# How the electron mass responds when the Zn lattice is changed

An electron moves between the s orbitals of Zn. What happens to its band mass if the hopping weakens, the crystal is squeezed, or a single layer is left? At each **Predict**, stop and commit to a sign and a rough size before reading on.

## The model

The Zn sublattice of ZnO is taken as cubic close packed. Each site has $z=12$ neighbours at distance $R$ and carries one s orbital. The orbitals are orthonormal, and all have the same energy $E_0$. The matrix element between nearest neighbours is $-t$ with $t>0$; paths through oxygen are folded into this one number. Hopping to farther sites is set to zero.

A Bloch state with wavevector $\mathbf k$ then has the energy

$$E(\mathbf k)=E_0-\sum_{\boldsymbol\delta}t_{\boldsymbol\delta}\cos(\mathbf k\cdot\boldsymbol\delta),$$

where $\boldsymbol\delta$ runs over the neighbour vectors. The sines cancel because $\boldsymbol\delta$ and $-\boldsymbol\delta$ both occur with equal hopping. The label on $t_{\boldsymbol\delta}$ allows for bonds that differ; for now all $t_{\boldsymbol\delta}=t$.

No cosine exceeds 1, so the band minimum lies at $\mathbf k=0$. Expanding there to second order and comparing with $\hbar^2k^2/(2m^*)$ gives the inverse mass tensor:

$$\hbar^2\left(\frac{1}{m^*}\right)_{ij}=\sum_{\boldsymbol\delta}t_{\boldsymbol\delta}\,\delta_i\delta_j .\qquad\text{(A)}$$

**Predict.** The direction of motion is turned from a cube edge to a body diagonal. Does the mass rise, fall or stay?

It stays. Half-turns about the cube axes reverse two components of $\boldsymbol\delta$ at a time, which forces the off-diagonal sums to vanish. A third of a turn about a body diagonal permutes the axes, which makes the diagonal sums equal. Their total is $\sum|\boldsymbol\delta|^2=zR^2$, so each is $zR^2/3$. Hence

$$\boxed{m^*=\frac{3\hbar^2}{z\,t\,R^2}}\qquad\text{(B)}$$

in every direction.

## The starting point

Set $R=R_0=a$, with the compiled room-temperature lattice constant $a=$ 3.25 Å (arXiv:1206.3780). Fix $t$ by requiring the compiled low-temperature electron mass, 0.24 $m_e$ (Karazhanov 2005). Equation (B), solved for the hopping, gives

$$t_0=\frac{3\hbar^2}{12\,m^*R_0^2},$$

which is 0.751 eV. This is a parameter of the model, fitted to the mass. The responses below are the model's as well.

## Change 1: weaker hopping on every bond

All hoppings fall by 10 %, while $R$ is held fixed.

**Predict.** Which way does the mass move, and by more or less than 10 %?

*Reasoning.* Weaker hopping flattens the band, and a flatter band means a heavier electron. Since $t$ stands in the denominator, the mass rises by a larger fraction than the hopping falls.

*Calculation.* With $f$ the fractional drop,

$$\frac{m^*_{\rm new}}{m^*}=\frac{1}{1-f}.$$

The mass rises by 11.1 %, to 0.267 $m_e$.

## Change 2: pressure

Now apply a hydrostatic pressure of 5 GPa and let the sublattice shrink isotropically. To first order in $p/B$, the distance changes by

$$\frac{\Delta R}{R_0}=-\frac{p}{3B}.$$

The compiled bulk modulus $B=$ 143 GPa (Toher 2017) gives a change of −1.17 %.

**Predict.** Suppose first that $t$ did not respond. Would the electron become lighter or heavier?

Heavier: (B) contains $1/R^2$, and shorter hops at the same $t$ give less band curvature. But $t$ may respond too. Let it follow

$$t(R)=t_0\,e^{-(R-R_0)/\lambda},$$

with an assumed decay length $\lambda=$ 0.8 Å.

**Predict again.** Squeezing now strengthens the hopping and shortens the hop. Which effect wins?

*Reasoning.* Insert $t(R)$ into (B), take the logarithm and differentiate:

$$\frac{d\ln m^*}{d\ln R}=\frac{R}{\lambda}-2 .$$

The first term comes from the hopping, the second from the hop length. If $R>2\lambda$ throughout the compression, the hopping wins and the mass falls. Here $R_0/\lambda=$ 4.06, so the slope is 2.06. Multiplied by the change in distance, it predicts a mass change of −2.40 %.

*Calculation.* The full ratio is

$$\frac{m^*_{\rm new}}{m^*}=e^{(R-R_0)/\lambda}\left(\frac{R_0}{R}\right)^2 .$$

It gives a change of −2.36 %. The electron becomes lighter.

**Predict.** Replace the decay length by a longer assumed one, 2.5 Å. What happens to the sign?

Now $R<2\lambda$, so the slope is negative, −0.700. The hopping gains too little to make up for the shorter hop. The same pressure raises the mass by 0.833 %.

The change in mass is plotted against the decay length $\lambda$, with the pressure held at 5 GPa and $R_0$ and $B$ as above. The curve rises steeply at short $\lambda$ and crosses zero close to $\lambda=R_0/2$, which is 1.62 Å. To the left of the crossing the stronger hopping wins and the electron becomes lighter; to the right the shorter hop wins and it becomes heavier.

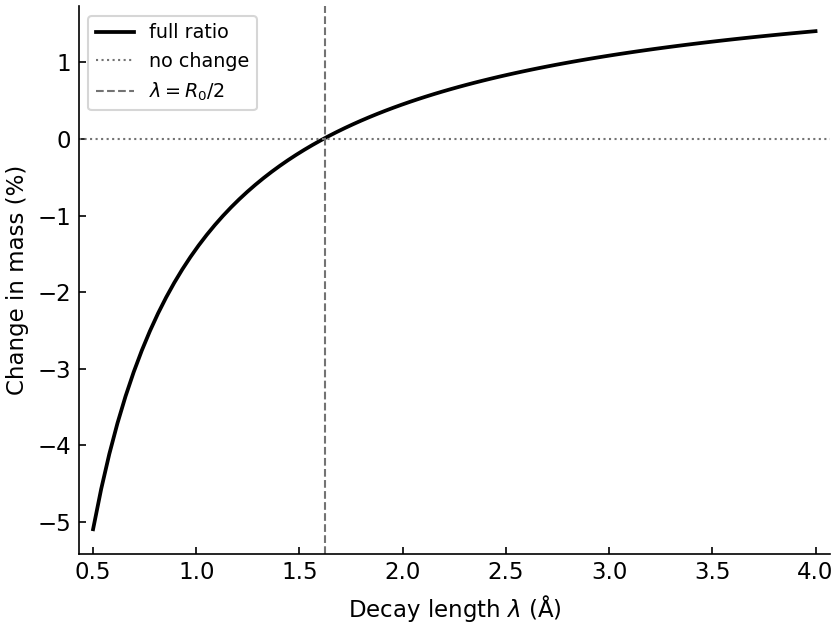

## Change 3: a single close-packed layer

Keep one close-packed layer as a two-dimensional channel, with $t_0$ and $R_0$ unchanged. Each site loses 6 of its 12 neighbours.

**Predict.** Does the in-plane mass double?

*Reasoning.* Doubling would follow from putting $z=6$ into (B). But a layer lacks cubic symmetry, so that step is not allowed. Return to (A) and ask what the lost bonds contributed to motion *in the plane*.

*Calculation.* The six remaining bonds are spaced by 60°. For an in-plane axis $x$,

$$\sum_{\rm layer}\delta_x^2=R^2\sum_{n=0}^{5}\cos^2(n\pi/3)=3R^2 .$$

The full lattice had $12R^2/3=4R^2$. The lost bonds therefore supplied $R^2$, one quarter of the in-plane sum. So

$$\frac{m^*_{\rm layer}}{m^*}=\frac{4}{3},$$

and the in-plane mass rises by 33.3 %, to 0.320 $m_e$.

## Change 4: weaker hopping between layers

Restore the full lattice. Reduce by 10 % the hopping on the six bonds that join neighbouring layers, and leave the bonds within layers alone. All distances stay fixed.

**Predict.** Which mass rises more: the one along the layer normal or the one in the plane? Does the in-plane mass change at all?

*Reasoning.* Bonds within a layer have no component along the normal, so motion along the normal depends entirely on the weakened bonds. It must respond as in Change 1. The weakened bonds are oblique, however, and Change 3 showed that they supply one quarter of the in-plane sum. The in-plane mass must rise too, but less.

*Calculation.* Call the new interlayer hopping $t'=(1-f)t_0$. The interlayer bonds contribute $R^2$ to each in-plane sum and the whole $4R^2$ to the normal sum. Equation (A) gives

$$m_\parallel=\frac{\hbar^2}{(3t_0+t')R^2},\qquad m_\perp=\frac{\hbar^2}{4t'R^2}.$$

Relative to the starting mass, the ratios are

$$\frac{m_\parallel}{m^*}=\frac{4}{4-f},\qquad \frac{m_\perp}{m^*}=\frac{1}{1-f}.$$

The in-plane mass rises by 2.56 %, the normal mass by 11.1 %. The mass is no longer isotropic, because the two kinds of bond now differ.

**One last prediction.** Let $t'$ go to zero. What should the two masses do?

The in-plane ratio goes to $4/3$, the result for the single layer. The normal mass grows without bound, since no hopping connects the layers.

## Check your predictions

| Change | Mass considered | Response in % |
|---|---|---|
| Direction turned | any direction | 0 |
| All hoppings reduced by 10 % | any direction | 11.1 |
| 5 GPa, $\lambda=$ 0.8 Å | any direction | −2.36 |
| 5 GPa, $\lambda=$ 2.5 Å | any direction | 0.833 |
| Single layer | in plane | 33.3 |
| Interlayer hopping reduced by 10 % | in plane | 2.56 |
| Interlayer hopping reduced by 10 % | along normal | 11.1 |

If a prediction failed, ask two questions of each bond: how strong is its hopping, and how far does it carry the electron along the chosen direction? Equation (A) multiplies the first answer by the square of the second and adds up the bonds.